# Solution key: elastic constants of a diamond crystal from bond-length and bond-angle forces

## Question

In a diamond crystal of bond length $d$, each bond costs the energy $\tfrac12 C_0(\delta d/d)^2$ and each angle between two bonds at a common atom costs $\tfrac12 C_1(\delta\theta)^2$, with $C_0,C_1>0$. Every bond and every angle is counted once. The undeformed crystal is free of stress.

(a) Derive $C_{11}$, $C_{12}$, $C_{44}$ and the internal-strain parameter $\zeta$ from the energy of a homogeneous strain. (6 marks)

(b) Derive them again from lattice waves. (6 marks)

(c) State what each route assumes. (2 marks)

(d) Find the condition for a negative Cauchy pressure $C_{12}-C_{44}$, and apply the results to a Stillinger–Weber crystal and to compiled constants of silicon. (4 marks)

**Result to be reached.** With $k=\sqrt3/(12d^3)$,

$$C_{11}=k(C_0+12C_1),\qquad C_{12}=k(C_0-6C_1),\qquad C_{44}=\frac{18k\,C_0C_1}{C_0+8C_1},$$

$$\zeta=\frac{C_0-4C_1}{C_0+8C_1}=\frac{C_{11}+8C_{12}}{7C_{11}+2C_{12}} .$$

## Geometry and conventions

Call the two sublattices A and B, and let $b=d/\sqrt3$, a quarter of the cubic lattice constant. The bonds from an A atom to its B neighbours are $\mathbf r_i=b\,\mathbf s_i$ with

$$\mathbf s_1=(1,1,1),\quad \mathbf s_2=(1,-1,-1),\quad \mathbf s_3=(-1,1,-1),\quad \mathbf s_4=(-1,-1,1).$$

The bonds from a B atom are $-\mathbf r_i$. A primitive cell holds two atoms, four bonds and twelve angles, and its volume is $\Omega=16b^3=16d^3/(3\sqrt3)$. Hence $k=4/(9\Omega)$.

Let bond $i$ change by $\delta\mathbf r_i$. To first order its relative extension is $\epsilon_i=\mathbf r_i\cdot\delta\mathbf r_i/d^2$. Since $\cos\theta_{ij}=\mathbf r_i\cdot\mathbf r_j/(|\mathbf r_i||\mathbf r_j|)$ equals $-\tfrac13$ before deformation,

$$\delta\cos\theta_{ij}=\frac{\delta\mathbf r_i\cdot\mathbf r_j+\mathbf r_i\cdot\delta\mathbf r_j}{d^2}+\frac{\epsilon_i+\epsilon_j}{3},\qquad (\delta\theta_{ij})^2=\tfrac98(\delta\cos\theta_{ij})^2. \tag{1}$$

The second relation uses $\sin^2\theta=\tfrac89$. The energy is a sum of squares, so first-order changes of length and angle give it to second order.

The strain components are $e_1,e_2,e_3$ along the cube axes, and $\gamma=2e_{yz}$ is the engineering shear strain. With these two kinds of strain the energy density of a cubic crystal is

$$w=\tfrac12C_{11}(e_1^2+e_2^2+e_3^2)+C_{12}(e_1e_2+e_2e_3+e_3e_1)+\tfrac12C_{44}\gamma^2. \tag{2}$$

## (a) First derivation: energy of a homogeneous strain

### Strains along the cube axes

Each atom lies on twofold axes along $x$, $y$ and $z$, and a strain along the cube axes preserves them. A force on the atom would have to be unchanged by all three rotations, so it vanishes. The sublattices therefore follow the strain without an extra shift.

With $t=e_1+e_2+e_3$, every bond has $\epsilon_i=t/3$. For the pairs $(1,2)$ and $(3,4)$, equation (1) gives

$$\delta\cos\theta=\tfrac23(e_1-e_2-e_3)+\tfrac29t=\tfrac49(2e_1-e_2-e_3),$$

$$(\delta\theta)^2=\tfrac29(2e_1-e_2-e_3)^2=\tfrac29(3e_1-t)^2.$$

The other pairs follow by exchanging the axes. Each of the three types occurs four times in the cell, so the energy per cell is

$$U=4\cdot\frac{C_0}{2}\frac{t^2}{9}+4\cdot\frac{C_1}{2}\cdot\frac29\sum_{\alpha}(3e_\alpha-t)^2 .$$

Because $\sum_\alpha(3e_\alpha-t)^2=9\sum_\alpha e_\alpha^2-3t^2$,

$$U=\tfrac29C_0t^2+4C_1\sum_\alpha e_\alpha^2-\tfrac43C_1t^2. \tag{3}$$

Equation (2) without shear reads $w=\tfrac12(C_{11}-C_{12})\sum_\alpha e_\alpha^2+\tfrac12C_{12}t^2$. Comparison with $U/\Omega$ gives

$$C_{11}-C_{12}=\frac{8C_1}{\Omega}=18kC_1,\qquad C_{12}=\frac{4}{9\Omega}(C_0-6C_1)=k(C_0-6C_1),$$

and the sum of the two is $C_{11}=k(C_0+12C_1)$.

### Shear strain

Under $\gamma=2e_{yz}$ the twofold axis along $x$ survives. The B sublattice can thus shift relative to A along $x$ alone. Write this shift, measured from the strained positions, as $u=-\zeta b\gamma$; this defines $\zeta$. Then

$$\delta\mathbf r_i=b\gamma\left(-\zeta,\ \tfrac12s_{iz},\ \tfrac12s_{iy}\right).$$

For all four bonds $s_{iy}s_{iz}=s_{ix}$, so

$$\epsilon_i=\tfrac13\gamma(1-\zeta)s_{ix}.$$

For the pair $(1,2)$, equation (1) gives

$$\delta\cos\theta_{12}=-\tfrac23\gamma-\tfrac23\zeta\gamma+\tfrac29\gamma(1-\zeta)=-\tfrac49(1+2\zeta)\gamma .$$

The pair $(3,4)$ has the opposite sign. In the four remaining pairs the contributions of the strain, of the shift and of the extensions each cancel, so those angles do not change. The two changed angles at each atom have $(\delta\theta)^2=\tfrac29(1+2\zeta)^2\gamma^2$. With four bonds and four changed angles per cell,

$$U=\gamma^2\left[\tfrac29C_0(1-\zeta)^2+\tfrac49C_1(1+2\zeta)^2\right]. \tag{4}$$

The sublattice settles where $\partial U/\partial\zeta=0$:

$$C_0(1-\zeta)=4C_1(1+2\zeta)\quad\Rightarrow\quad \zeta=\frac{C_0-4C_1}{C_0+8C_1}.$$

It follows that

$$1-\zeta=\frac{12C_1}{C_0+8C_1},\qquad 1+2\zeta=\frac{3C_0}{C_0+8C_1}.$$

Inserted in (4), these give

$$U=\gamma^2\,\frac{32C_0C_1^2+4C_0^2C_1}{(C_0+8C_1)^2}=\frac{4C_0C_1}{C_0+8C_1}\gamma^2 .$$

Equating this to $\tfrac12\Omega C_{44}\gamma^2$ yields

$$C_{44}=\frac{8}{\Omega}\frac{C_0C_1}{C_0+8C_1}=\frac{18k\,C_0C_1}{C_0+8C_1}.$$

Finally, $C_{11}+8C_{12}=9k(C_0-4C_1)$ and $7C_{11}+2C_{12}=9k(C_0+8C_1)$. Their ratio is the stated form of $\zeta$.

If the shift were forbidden, (4) with $\zeta=0$ would give $C_{44}^{(0)}=k(C_0+2C_1)$. The relaxation lowers this by $k(C_0-4C_1)^2/(C_0+8C_1)$.

## (b) Second derivation: long lattice waves

Let every atom have mass $M$, so that the density is $\rho=2M/\Omega$. A plane wave whose displacement $v$ has the continuum energy density $\tfrac12c\,(v')^2$ obeys $\rho\omega^2=cq^2$. Hence

$$c=\frac{2}{\Omega}\lim_{q\to0}\frac{M\omega^2}{q^2}=\frac{9k}{2}\lim_{q\to0}\frac{M\omega^2}{q^2}. \tag{5}$$

Three waves supply the three constants. In each, symmetry separates the chosen polarisation from the others.

### Longitudinal wave along [100]

Planes normal to $x$ are spaced by $b$ and belong alternately to A and B. Each atom has two bonds to the next plane and two to the previous one. The twofold axis along $x$ separates longitudinal from transverse motion.

Let plane $m$ move by $w_m$ along $x$, and let $\eta_\pm$ be the displacement differences across the gaps ahead of and behind an atom, divided by $b$. A bond across a gap has $\epsilon=\eta/3$. From (1), the angle between the two forward bonds has $\delta\cos\theta=\tfrac89\eta_+$, and that between the two backward bonds has $\tfrac89\eta_-$. The four mixed angles have $-\tfrac29(\eta_++\eta_-)$. The angular energy per atom is therefore

$$C_1\left[\tfrac49(\eta_+^2+\eta_-^2)+\tfrac19(\eta_++\eta_-)^2\right].$$

The two bonds across each gap add $\tfrac19C_0\eta^2$. Since $\eta_++\eta_-=(w_{m+1}-w_{m-1})/b$, the crystal acts as a chain with springs between first and second neighbour planes:

$$K_1=\frac{2(C_0+8C_1)}{9b^2},\qquad K_2=\frac{2C_1}{9b^2}.$$

All planes are equivalent in this chain, so

$$M\omega^2=4K_1\sin^2\frac{qb}{2}+4K_2\sin^2qb\ \longrightarrow\ \tfrac29(C_0+12C_1)q^2. \tag{6}$$

Here $c=C_{11}$, and (5) gives $C_{11}=k(C_0+12C_1)$.

### Transverse wave along [100]

Take the polarisation $\mathbf p=(0,1,1)/\sqrt2$, and let $\mathbf p'=(0,1,-1)/\sqrt2$. The mirror plane spanned by $\hat{\mathbf x}$ and $\mathbf p$ separates this motion from that along $\mathbf p'$.

Cell $n$ contains an A plane with displacement $\alpha_n$ and, ahead of it, a B plane with displacement $\beta_n$. Define

$$\mu_n=\frac{\beta_n-\alpha_n}{b},\qquad \nu_n=\frac{\alpha_{n+1}-\beta_n}{b}.$$

Bonds across a $\mu$ gap are $b(\hat{\mathbf x}\pm\sqrt2\,\mathbf p)$ and have $\epsilon=\pm\sqrt2\,\mu/3$. Bonds across a $\nu$ gap are $b(\hat{\mathbf x}\pm\sqrt2\,\mathbf p')$ and have $\epsilon=0$. At each atom the four angles between a bond of one kind and a bond of the other have

$$\delta\cos\theta=\pm\tfrac{\sqrt2}{9}(\mu-3\nu),\qquad (\delta\theta)^2=\tfrac1{36}(\mu-3\nu)^2,$$

and the other two angles do not change. The energy per cell, for one atom in each plane, is

$$U_n=\tfrac29C_0\mu_n^2+\tfrac1{18}C_1\left[(\mu_n-3\nu_{n-1})^2+(\mu_n-3\nu_n)^2\right]. \tag{7}$$

For amplitudes proportional to $e^{2in\vartheta}$ with $\vartheta=qb$, the force-constant matrix is $\Phi=T^\dagger GT$, where

$$T=\frac1b\begin{pmatrix}-1&1\\ e^{2i\vartheta}&-1\end{pmatrix},\qquad
G=\begin{pmatrix}\frac{4C_0+2C_1}{9}&-\frac{C_1}{3}(1+e^{-2i\vartheta})\\[2pt]-\frac{C_1}{3}(1+e^{2i\vartheta})&2C_1\end{pmatrix}.$$

The two factors have $|\det T|^2=4\sin^2\vartheta/b^4$ and $\det G=\tfrac89C_0C_1+\tfrac49C_1^2\sin^2\vartheta$. Thus

$$\det\Phi=\frac{4\sin^2\vartheta}{b^4}\left(\tfrac89C_0C_1+\tfrac49C_1^2\sin^2\vartheta\right),\qquad \operatorname{tr}\Phi\,\big|_{q=0}=\frac{8(C_0+8C_1)}{9b^2}.$$

The frequencies solve $(M\omega^2)^2-M\omega^2\operatorname{tr}\Phi+\det\Phi=0$. As $q\to0$ the determinant vanishes and the trace does not, so the acoustic root tends to $\det\Phi/\operatorname{tr}\Phi$:

$$M\omega^2\longrightarrow\frac{4C_0C_1}{C_0+8C_1}q^2. \tag{8}$$

Here $c=C_{44}$, and (5) gives $C_{44}=18kC_0C_1/(C_0+8C_1)$.

The same wave contains $\zeta$. The inertial force is of order $q^2$, so the elastic forces on each plane balance to first order in $q$. To this order $\mu$ and $\nu$ do not vary between neighbouring cells, and (7) gives

$$\frac{\partial U}{\partial\mu}=\frac{\partial U}{\partial\nu}\quad\Rightarrow\quad(C_0+2C_1)\mu=6C_1\nu .$$

Let $\gamma=(\mu+\nu)/2$ be the mean displacement gradient. A B plane shifted by $-\zeta b\gamma$ from its smoothly sheared position has $\mu=(1-\zeta)\gamma$ and $\nu=(1+\zeta)\gamma$. The balance then reads $(C_0+2C_1)(1-\zeta)=6C_1(1+\zeta)$, which returns $\zeta=(C_0-4C_1)/(C_0+8C_1)$.

### Transverse wave along [110], polarised along $[1\bar10]$

Planes normal to [110] are spaced by $\sqrt2\,b$ and contain both A and B atoms. Bonds 2 and 3 lie within a plane, while bonds 1 and 4 lead to its two neighbours.

The mirror plane normal to $[1\bar10]$ separates this polarisation. The mirror plane normal to [110] reverses $q$ and keeps each sublattice, so the coupling between A and B is even in $q$ and therefore real. Inversion about a bond centre exchanges A and B and makes their diagonal force constants equal. The acoustic mode thus has equal A and B displacements, $w_n$ in plane $n$.

Let $g_\pm$ be the displacement differences to the neighbouring planes divided by $\sqrt2\,b$, with the forward direction positive. All displacements are normal to bonds 1 and 4, and bonds 2 and 3 move rigidly, so every $\epsilon_i=0$. Equation (1) gives $\delta\cos\theta=\pm\tfrac23g_+$ for two angles, $\pm\tfrac23g_-$ for two more, and zero for the last two. The energy per atom is

$$\frac{C_1}{2}\cdot\frac98\cdot\frac89(g_+^2+g_-^2)=\tfrac12C_1(g_+^2+g_-^2).$$

Each gap is shared by two planes and contributes $C_1g^2$, which is a spring $K=C_1/b^2$. Hence

$$M\omega^2=\frac{4C_1}{b^2}\sin^2\frac{qb}{\sqrt2}\ \longrightarrow\ 2C_1q^2. \tag{9}$$

In the continuum this wave has $e_1=-e_2=v'/2$ and no shear strain on the cube axes, so (2) gives $c=\tfrac12(C_{11}-C_{12})$. From (5), $C_{11}-C_{12}=18kC_1$. Subtraction from $C_{11}$ leaves $C_{12}=k(C_0-6C_1)$, and the second derivation is complete.

## (c) What each route assumes

**Both routes** assume the stated harmonic energy, a stress-free reference crystal, ideal tetrahedral angles and small deformations. Both use the geometric relation (1).

**The strain route** assumes a uniform strain of each sublattice and a static energy minimum with respect to their relative shift. It needs neither masses nor equations of motion. It obtains $C_{12}$ directly from the coefficient of $t^2$.

**The wave route** assumes classical equations of motion, equal masses and wavelengths long compared with $b$. It also assumes that the long waves are those of an elastic continuum of density $\rho$. It imposes no energy minimum: the sublattice shift follows from the balance of forces at first order in $q$. The mass cancels in (5), and $C_{12}$ comes from a difference of two wave results.

## (d) Cauchy pressure and silicon

### Sign and stability

With $x=C_1/C_0$, the condition $C_{12}<C_{44}$ reads $(1-6x)(1+8x)<18x$, or $48x^2+16x-1>0$. For positive $x$ this means

$$\frac{C_1}{C_0}>\frac{\sqrt7-2}{12},$$

which is 0.0538. The combinations $C_{11}-C_{12}=18kC_1$, $C_{11}+2C_{12}=3kC_0$ and $C_{44}$ are all positive, so the crystal satisfies the Born stability conditions for every $C_0,C_1>0$.

### Reduction of the Stillinger–Weber energy

Consider a model crystal with pair energy $\varepsilon f(r/\sigma)$ and, for each angle, the three-body energy

$$\varepsilon\lambda\exp\left[\frac{\kappa}{r_{ij}/\sigma-x_c}+\frac{\kappa}{r_{ik}/\sigma-x_c}\right]\left(\cos\theta+\tfrac13\right)^2,\qquad f(x)=A\left(\frac{B}{x^4}-1\right)\exp\frac1{x-x_c}.$$

Both energies vanish beyond $x_c$. The assumed parameters are $\varepsilon$ = 2.17 eV, $\sigma$ = 2.1 Å, $x_c$ = 1.8, $\lambda$ = 21 and $\kappa$ = 1.2; the exponent 4 is assumed too. The constants $A$ and $B$ are set by placing the minimum $f=-1$ at $x_0=2^{1/6}$. With $s=x_c-x_0$,

$$B=\frac{x_0^5}{x_0+4s^2},\qquad A=\frac{e^{1/s}}{1-B/x_0^4}.$$

The bond length is $d=x_0\sigma$ = 2.36 Å. Second neighbours lie at $\sqrt{8/3}\,x_0$ = 1.833, beyond the cutoff, so nearest neighbours alone interact. The pair energy has zero slope at $x_0$. The bracket $(\cos\theta+\tfrac13)^2$ is already of second order, so its exponential factor is needed at equilibrium alone. The energy therefore takes the valence-force form with

$$C_0=\varepsilon x_0^2f''(x_0),\qquad C_1=\tfrac{16}{9}\varepsilon\lambda e^{-2\kappa/s},$$

$$f''(x_0)=Ae^{-1/s}\left[\frac{20B}{x_0^6}+\frac{8B}{x_0^5s^2}+\left(\frac{B}{x_0^4}-1\right)\left(\frac1{s^4}-\frac2{s^3}\right)\right].$$

For the model these are $C_0$ = 57.1 eV and $C_1$ = 2.35 eV. Their ratio $C_1/C_0$ = 0.0411 lies below the critical value, so the model's Cauchy pressure is positive.

### Compiled constants

The compiled values for silicon (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Inverting the first two results gives

$$kC_0=\tfrac13(C_{11}+2C_{12}),\qquad kC_1=\tfrac1{18}(C_{11}-C_{12}),$$

and elimination of both parameters predicts

$$C_{44}=\frac{3(C_{11}-C_{12})(C_{11}+2C_{12})}{7C_{11}+2C_{12}}.$$

| Quantity | Stillinger–Weber model | Valence force field fitted to compiled $C_{11}$, $C_{12}$ |
|---|---|---|
| $C_{11}$ (GPa) | 150 | 165.64 |
| $C_{12}$ (GPa) | 75.9 | 63.94 |
| $C_{44}$ (GPa) | 56.1 | 69.6 |
| $C_{12}-C_{44}$ (GPa) | 19.8 | −5.62 |
| $C_1/C_0$ | 0.0411 | 0.0577 |
| $\zeta$ | 0.629 | 0.526 |

The fitted ratio lies above the critical value, and the fitted Cauchy pressure is negative, as is the compiled one, −15.6 GPa. The predicted $C_{44}$ is below the compiled value. Since $C_{11}$ and $C_{12}$ fix both parameters, no choice of $C_0$ and $C_1$ reproduces all three compiled constants.

The plot below shows $C_{12}$ and $C_{44}$ of the valence force field, both divided by $kC_0$, against $C_1/C_0$. The curves cross at the critical ratio 0.0538, where the Cauchy pressure changes sign. The Stillinger–Weber model lies to the left of the crossing and the fit to silicon lies just to the right.

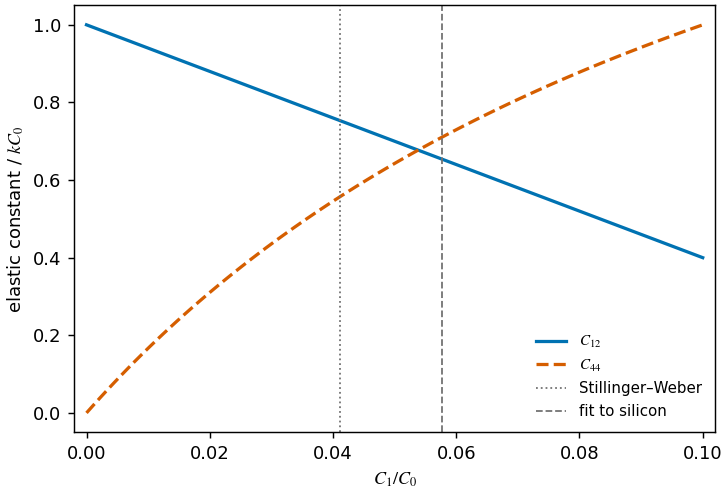

